\section*{Bottleneck time and delayed jump at a saddle-node: a nitrogen flow ramp in reactive sputtering}

A metal target sputtered in nitrogen can have two stable surface states at the same gas flow: a mostly metallic one and a mostly nitrided one. Each state ends at a saddle-node, where it merges with an unstable state. This tutorial derives how long the surface lingers just past such a point, and how far a steady flow ramp overshoots it before the surface switches. The system is a model, and its premises are stated first.

\subsection*{1. Premises of the model}

Let $u$ be the metallic fraction of the target surface and $p$ the nitrogen partial pressure. Sputtering removes nitride at the rate $k$ per nitrided site, and nitrogen converts metallic sites at the rate $ap$ per site:
\begin{equation}
\frac{du}{dt}=k(1-u)-a\,p\,u .
\end{equation}

The sputtered metal forms a film that also binds nitrogen. Let $b$ be the bare, nitrogen-free fraction of the film surface. The film captures the gas flow $Cpb$. Let $M$ be the gas flow that would nitride all metal sites delivered by a fully metallic target. Metal arriving on nitrided film creates bare sites; metal arriving on bare film leaves their number unchanged. Sputtered nitride is taken to leave $b$ unchanged. The steady balance of bare sites is then
\begin{equation}
Mu(1-b)=Cpb
\quad\Longrightarrow\quad
b=\frac{Mu}{Mu+Cp}.
\end{equation}

Pressure and film surface are taken to adjust instantly to $u$, and the gas consumed by the target itself is left out of the gas balance. With the pumping coefficient $S$, in flow per pressure, the supplied flow is
\begin{equation}
Q=Sp+\frac{Cp\,Mu}{Mu+Cp}.
\end{equation}

Define the dimensionless quantities
\begin{equation}
\tau=kt,\quad P=\frac{ap}{k},\quad q=\frac{Q}{M},\quad
\sigma=\frac{Sk}{aM},\quad \kappa=\frac{Ck}{aM}.
\end{equation}
Dividing the target balance by $k$ and the gas balance by $M$ gives
\begin{equation}
\frac{du}{d\tau}=1-u-uP,\qquad
q=G(P,u)=\sigma P+\frac{\kappa P u}{u+\kappa P}.
\end{equation}

For fixed $u>0$ the derivative
\begin{equation}
G_P=\sigma+\frac{\kappa u^2}{(u+\kappa P)^2}
\end{equation}
is positive, and $G$ runs from zero to infinity as $P$ does. Each $q>0$ therefore fixes one pressure $P(u,q)$, and the model is a single equation
\begin{equation}
\frac{du}{d\tau}=f(u,q)=1-u-u\,P(u,q),\qquad
f_q=-\frac{u}{G_P}<0 .
\end{equation}
Subscripts $u$, $q$ and $P$ on functions denote partial derivatives.

\subsection*{2. Steady states and their folds}

At a steady state $P=(1-u)/u$. Inserting this into $G$ gives the flow that sustains a given $u$:
\begin{equation}
q_s(u)=\sigma\,\frac{1-u}{u}+\frac{\kappa u(1-u)}{u^2+\kappa(1-u)} .
\end{equation}

To count its extrema, use $P$ as the coordinate along the curve, with $u=1/(1+P)$. Then
\begin{equation}
q_s=\sigma P+\frac{\kappa P}{D},\qquad D=1+\kappa P+\kappa P^2,
\end{equation}
\begin{equation}
\frac{dq_s}{dP}=\sigma+\frac{\kappa(1-\kappa P^2)}{D^2}.
\end{equation}
Multiplying the last line by $D^2$ gives a quartic in $P$ in which the coefficient of $P^2$ alone can be negative. By Descartes' rule of signs it has at most two positive roots. The slope is positive at $P=0$ and for large $P$. If there are two distinct roots, the first is thus a maximum of the flow, $q_1$, and the second a minimum, $q_2<q_1$.

Differentiating the identity $f(u,q_s(u))=0$ once gives
\begin{equation}
f_u=-f_q\,q_s'(u).
\end{equation}
Since $f_q<0$, a steady state is stable where $q_s'(u)<0$ and unstable where $q_s'(u)>0$. Between $q_2$ and $q_1$ a metallic and a nitrided stable state coexist, separated by an unstable one. At each extremum, called a fold and marked by $u_f,q_f$, the slope $q_s'$ vanishes and so does $f_u$.

Differentiating the identity a second time gives
\begin{equation}
f_{uu}+2f_{uq}q_s'+f_{qq}(q_s')^2+f_q q_s''=0 .
\end{equation}
At the fold this reduces to
\begin{equation}
f_{uu}=-f_q\,q_s'' .
\end{equation}

\subsection*{3. Reduction to the normal form}

Near a fold with $q_s''\neq0$, the leading terms of the Taylor series are
\begin{equation}
\frac{du}{d\tau}=f_q\,(q-q_f)+\tfrac12 f_{uu}(u-u_f)^2 .
\end{equation}
Set $x=\tfrac12 f_{uu}(u-u_f)$. Multiplying the equation by $\tfrac12 f_{uu}$ gives
\begin{equation}
\frac{dx}{d\tau}=\mu+x^2,\qquad
\mu=\tfrac12 f_{uu}f_q(q-q_f)=-\tfrac12 f_q^2\,q_s''\,(q-q_f).
\end{equation}

At the maximum $q_s''<0$, so $\mu$ is positive for flows above $q_1$. At the minimum $q_s''>0$, so $\mu$ is positive for flows below $q_2$. Let $\eta$ be the overshoot, meaning $q-q_1$ at the first fold and $q_2-q$ at the second. Both cases then read
\begin{equation}
\mu=K\eta,\qquad K=\tfrac12 f_q^2\,|q_s''| .
\end{equation}
For $\mu<0$ there is a stable state at $x=-\sqrt{-\mu}$ and an unstable one at $x=+\sqrt{-\mu}$. For $\mu>0$ there is no steady state near the fold.

\subsection*{4. Bottleneck time at constant flow}

Hold the flow at a small overshoot, so that $\mu>0$ is constant. Separating variables, the time to pass from $-X$ to $X$ is
\begin{equation}
\tau_X=\int_{-X}^{X}\frac{dx}{\mu+x^2}
=\frac{2}{\sqrt\mu}\arctan\frac{X}{\sqrt\mu}.
\end{equation}
For fixed $X$ and $\mu\to0$ the arctangent tends to $\pi/2$. The leading passage time is therefore independent of the chosen end points:
\begin{equation}
\tau_b=\frac{\pi}{\sqrt\mu}=\frac{\pi}{\sqrt{K\eta}} .
\end{equation}
The time is spent where $x$ is of order $\sqrt\mu$. There the retained terms are of order $\mu$, and the omitted Taylor terms, such as $(u-u_f)^3$ and $(u-u_f)(q-q_f)$, are of order $\mu^{3/2}$. The result is thus the leading order for small overshoot.

\subsection*{5. Delayed jump under a ramp}

Now let the flow change at a constant rate and put $\tau=0$ at the moment when it crosses the fold. With $v=|dq/d\tau|$ the overshoot is $\eta=v\tau$, and
\begin{equation}
\frac{dx}{d\tau}=r\tau+x^2,\qquad r=Kv .
\end{equation}

This Riccati equation becomes linear through $x=-\varphi'/\varphi$, where the prime on $\varphi$ means $d/d\tau$. Indeed
\begin{equation}
x'=-\frac{\varphi''}{\varphi}+\left(\frac{\varphi'}{\varphi}\right)^2
=-\frac{\varphi''}{\varphi}+x^2 ,
\end{equation}
so that $\varphi''=-r\tau\varphi$. With $z=-r^{1/3}\tau$ and $\varphi(\tau)=w(z)$, the second derivative is $\varphi''=r^{2/3}\,d^2w/dz^2$, and the equation turns into Airy's equation:
\begin{equation}
\frac{d^2w}{dz^2}=z\,w,\qquad
w=\alpha\,\mathrm{Ai}(z)+\beta\,\mathrm{Bi}(z).
\end{equation}

The initial condition selects the solution. Long before the crossing, $z$ is large and positive, and
\begin{equation}
x=r^{1/3}\,\frac{1}{w}\frac{dw}{dz}.
\end{equation}
For large $z$ the logarithmic derivative of $\mathrm{Ai}$ tends to $-\sqrt z$ and that of $\mathrm{Bi}$ to $+\sqrt z$. Since $r^{1/3}\sqrt z=\sqrt{-r\tau}$, the Airy function $\mathrm{Ai}$ belongs to the stable state and $\mathrm{Bi}$ to the unstable one. If $\beta\neq0$, the growing function $\mathrm{Bi}$ dominates in the distant past. A surface that has followed the stable state from the distant past therefore has $\beta=0$:
\begin{equation}
x(\tau)=r^{1/3}\,
\frac{\mathrm{Ai}'(-r^{1/3}\tau)}{\mathrm{Ai}(-r^{1/3}\tau)} .
\end{equation}

The solution leaves the fold region when the denominator first vanishes. Let $-a_1$ be the zero of $\mathrm{Ai}$ nearest to the origin, with $a_1=2.338$. As $z$ falls towards $-a_1$, $\mathrm{Ai}$ tends to zero from above while its derivative is positive, so $x\to+\infty$. The jump time and the parameter reached are
\begin{equation}
\tau_j=a_1r^{-1/3},\qquad
\mu_j=r\tau_j=a_1r^{2/3}.
\end{equation}

The divergence marks the jump of the full model to leading order. From a fixed small $x=X$ onward, the surface needs a time that stays bounded as $v\to0$ to approach the other stable state. During this time the flow changes by an amount of order $v$. The delay itself is of order $v^{2/3}$, which is larger for small $v$.

The Taylor truncation is consistent with the same scaling. In the delay region $u-u_f$ is of order $v^{1/3}$ and $q-q_f$ of order $v^{2/3}$. The retained terms are of order $v^{2/3}$ and the omitted ones of order $v$.

\subsection*{6. Width of the dynamic hysteresis loop}

Dividing $\mu_j$ by $K$ and inserting $r=Kv$ gives the overshoot at the jump:
\begin{equation}
\eta_j=\frac{a_1(Kv)^{2/3}}{K}=a_1K^{-1/3}v^{2/3}.
\end{equation}

Let $R=|dQ/dt|$ be the ramp rate of the supplied flow, equal in both directions. Then $v=R/(kM)$. The upward ramp jumps at $q_1+\eta_{j,1}$ and the downward ramp at $q_2-\eta_{j,2}$. The loop width in flow units is their difference times $M$:
\begin{equation}
W(R)=M(q_1-q_2)
+a_1M\left(K_1^{-1/3}+K_2^{-1/3}\right)
\left(\frac{R}{kM}\right)^{2/3}.
\end{equation}
The first term is the static width. The second, the widening caused by the sweep, grows as the $2/3$ power of the ramp rate. An eightfold faster ramp gives a fourfold widening within this leading order.

\subsection*{7. Numerical illustration: ramping the nitrogen flow}

Consider a model target with the assumed parameters $\sigma=0.04$, $\kappa=2$, $k=0.1$ s$^{-1}$ and $M=50$ sccm. The nitrogen flow is ramped up through the bistable range and back down at $R=0.005$ sccm/s, each time from a settled stable state. The dimensionless rate is $v=R/(kM)=0.0010$.

The folds follow from $q_s'(u)=0$. At each root, $f_q=-u/G_P$ is evaluated with
\begin{equation}
G_P=\sigma+\frac{\kappa u^4}{\left[u^2+\kappa(1-u)\right]^2},
\end{equation}
which is the earlier expression at $P=(1-u)/u$. The results are:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Upward jump & Downward jump\\
\hline
Metallic fraction $u_f$ & 0.553 & 0.209\\
Static fold flow $Mq_f$ (sccm) & 22.22 & 17.74\\
$f_q$ & −3.26 & −5.05\\
$q_s''$ & −3.35 & 7.80\\
$K$ & 17.8 & 99.4\\
Overshoot $M\eta_j$ (sccm) & 0.448 & 0.252\\
Flow at the jump (sccm) & 22.67 & 17.49\\
\hline
\end{tabular}
\end{center}

The static loop is 4.48 sccm wide. The ramp widens it by 0.70 sccm to
\begin{equation}
W=5.18\ \text{sccm}.
\end{equation}

The ramp rate $R$ runs from zero to 0.010 sccm/s in the figure, which shows the leading-order flows at the two jumps for fixed $\sigma=0.04$, $\kappa=2$, $k=0.1$ s$^{-1}$ and $M=50$ sccm. The vertical distance between the curves is the loop width $W(R)$, which starts at the static width and grows most steeply at small $R$. The upward jump moves farther from its static fold than the downward jump does.

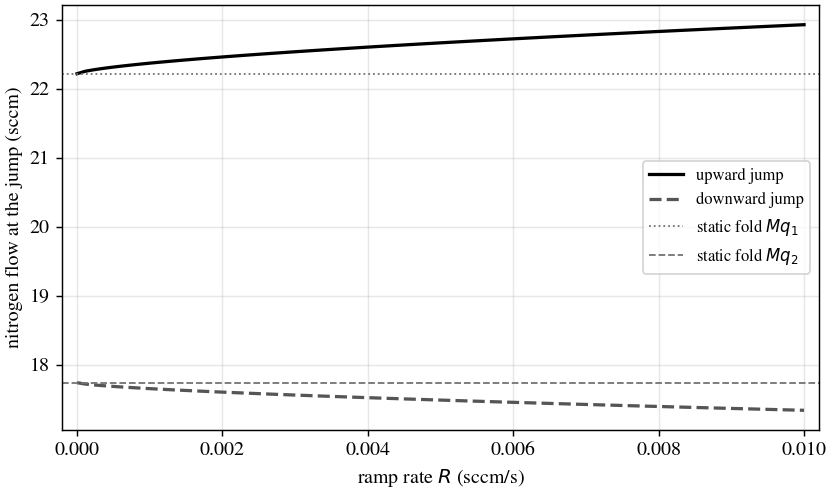

On the upward ramp, the jump comes 89.6 s after the flow has crossed the static fold. If the flow is instead held 0.2 sccm above that fold, with the target starting on the metallic side of the bottleneck, the passage takes
\begin{equation}
t_b=\frac{\pi}{k\sqrt{K_1\eta}}=118\ \text{s}.
\end{equation}
Both times are leading-order results of the model for the assumed parameters.